SOLUTION KEY: TWO-TAP EQUALISATION WHEN THE LINK HAS A SECOND POLE

Question (20 marks)

An image sensor sends binary data through a flexible cable. The link is modelled by a dominant pole with time constant τ₁. A transmitter with two taps, 1/(1 + a) and −a/(1 + a), where a = exp(−T/τ₁), removes the intersymbol interference at the end of each bit of duration T. Show where the derivation uses the premise that there is one pole. Then add a second, faster pole τ₂ < τ₁, keep the taps and the sampling instant, and find the first correction to the eye height and its size.

Conventions

The bits are dₙ = ±1. During bit n the transmitter holds the level uₙ = (dₙ − a dₙ₋₁)/(1 + a), in units of its peak level V₀. Since |dₙ − a dₙ₋₁| ≤ 1 + a, the peak of |uₙ| is 1. The link is linear, noiseless and of unit gain at zero frequency. The sample yₙ is taken at the end of bit n. The full eye height H is the smallest sample for dₙ = +1 minus the largest for dₙ = −1, over all earlier bits. A negative H means a closed eye.

(a) Where the premise enters (4 marks)

With one pole, τ₁ dy/dt + y = u. Integration over one bit at constant uₙ gives

   yₙ = a yₙ₋₁ + (1 − a) uₙ.

The premise enters here: the single number yₙ₋₁ carries the whole past of the link. Inserting the taps gives

   yₙ − a yₙ₋₁ = g (dₙ − a dₙ₋₁),   g = (1 − a)/(1 + a).

The difference eₙ = yₙ − g dₙ therefore obeys eₙ = a eₙ₋₁, and it decays to zero after start-up. What remains is yₙ = g dₙ, without interference, so that

   H₀ = 2g = 2(1 − a)/(1 + a).

With a second pole the link has two state variables, and yₙ₋₁ no longer fixes the effect of the past.

(b) Response with two poles (4 marks)

Let the transfer function be 1/[(1 + sτ₁)(1 + sτ₂)], and define

   r = τ₂/τ₁,   b = exp(−T/τ₂),   B = τ₂/(τ₁ − τ₂) = r/(1 − r).

Because τ₂ < τ₁, we have b < a and B > 0. Partial fractions give the unit step response

   S(t) = 1 − (1 + B) exp(−t/τ₁) + B exp(−t/τ₂).

A unit pulse of length T is a step up followed by a step down. Its sample k bits after the end of its own bit is

   pₖ = S((k + 1)T) − S(kT) = (1 + B)(1 − a)aᵏ − B(1 − b)bᵏ,   k ≥ 0.

(c) Eye height with the taps unchanged (6 marks)

The taps turn pₖ into qₖ = (pₖ − a pₖ₋₁)/(1 + a), with p₋₁ = 0. The terms in aᵏ cancel for k ≥ 1, as they did with one pole. The terms in bᵏ do not:

   q₀ = [1 − a − B(a − b)]/(1 + a),
   qₖ = B(1 − b)(a − b)bᵏ⁻¹/(1 + a),   k ≥ 1.

All qₖ with k ≥ 1 are positive. The geometric series gives their sum:

   q₁ + q₂ + … = B(a − b)/(1 + a).

The main sample has lost this same amount relative to g. The reason is that the sum of all qₖ is the response to a long run of equal bits, which stays at g because the gain at zero frequency is 1.

The worst case for dₙ = +1 has all earlier bits equal to −1. The interference then subtracts in full, and the loss counts twice. By symmetry H = 2(q₀ − q₁ − q₂ − …), hence

   H = 2(1 − a)/(1 + a) − 4B(a − b)/(1 + a).

Check by a second route. After a long run of −1 the link rests at −g. The next bit, +1, drives it with u = +1, so the sample is 1 − (1 + g)[1 − S(T)]. With 1 + g = 2/(1 + a) and 1 − S(T) = a + B(a − b), twice this sample is the H above.

(d) First correction (3 marks)

Hold T and τ₁ fixed and let r become small. Then B = r + r² + …, while b = exp(−T/(rτ₁)) vanishes faster than any power of r. Therefore

   H = H₀ − 4ra/(1 + a) + O(r²),

and the fractional loss of eye height is, to first order,

   (H₀ − H)/H₀ ≈ 2ra/(1 − a).

Interpretation: to first order 1 − S(T) = a(1 + r), which is also the first-order value of exp(−(T − τ₂)/τ₁). At the sampling instant the fast pole thus acts as a delay τ₂. The taps still cancel the slow tail, but the sample is taken too early on the delayed waveform.

(e) Size for the sensor cable (3 marks)

The bit time is T = 500 ps and the transmit peak is V₀ = 200 mV. The model assumes τ₁ = 600 ps for the cable and τ₂ = 60 ps for a receiver input stage that does not load the cable. The results belong to this model link.

   a = 0.435,   r = 0.100,   b = 2.4 × 10⁻⁴

   Quantity                               Value
   Eye height with one pole, H₀V₀         158 mV
   First correction, −4raV₀/(1 + a)       −24.2 mV
   Full two-pole change, (H − H₀)V₀       −26.9 mV
   Eye height with two poles, HV₀         131 mV

The first correction removes 15.4 percent of the one-pole eye height. The full two-pole formula removes 17.1 percent. The first-order term thus supplies 90.0 percent of the change.

The full two-pole eye height drops further and further below the first-order line as τ₂ grows. Both are plotted in millivolts against τ₂, with T = 500 ps, τ₁ = 600 ps and V₀ = 200 mV held fixed. At the assumed τ₂ the two are still close together compared with their distance from the one-pole level.

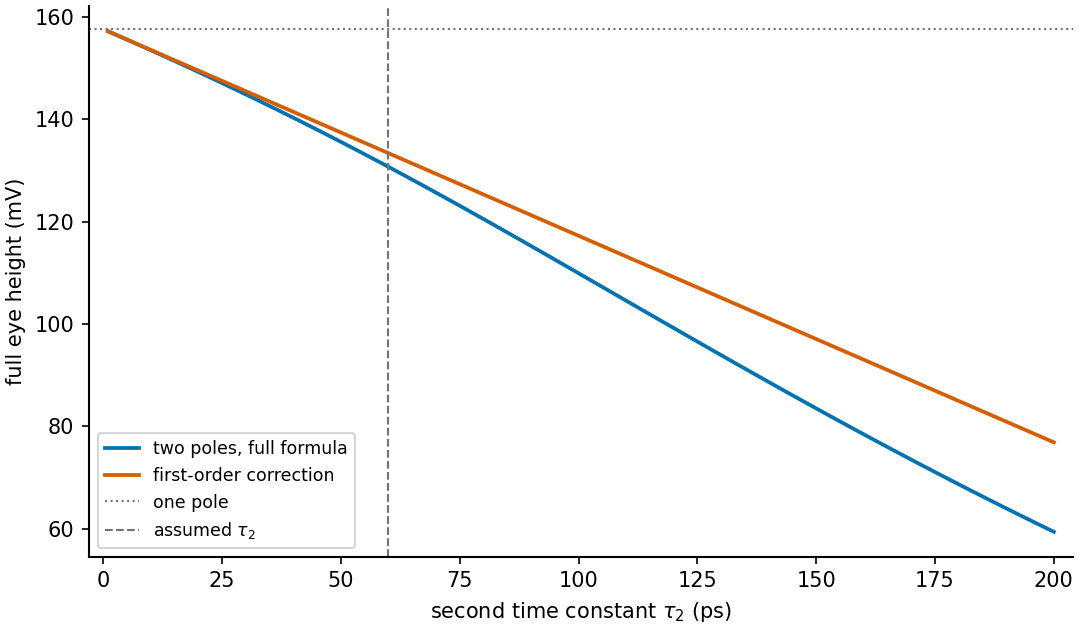

The fractional loss exceeds r itself because the factor 2a/(1 − a) equals 1.54 here. This factor grows with a, so for fixed τ₁ and fixed r a shorter bit makes the eye more sensitive to the second pole.

For a permitted fractional loss f, the first-order result requires

   τ₂ ≤ f τ₁(1 − a)/(2a).

With f = 5 percent the limit is 19.5 ps. The assumed receiver stage is slower than this, so it misses the requirement.

Final answer: with the one-pole taps and end-of-bit sampling retained, a second pole changes the full eye height by −4(τ₂/τ₁)a/(1 + a) to first order, in units of the transmit peak. Half of this change is lost main signal and half is restored intersymbol interference.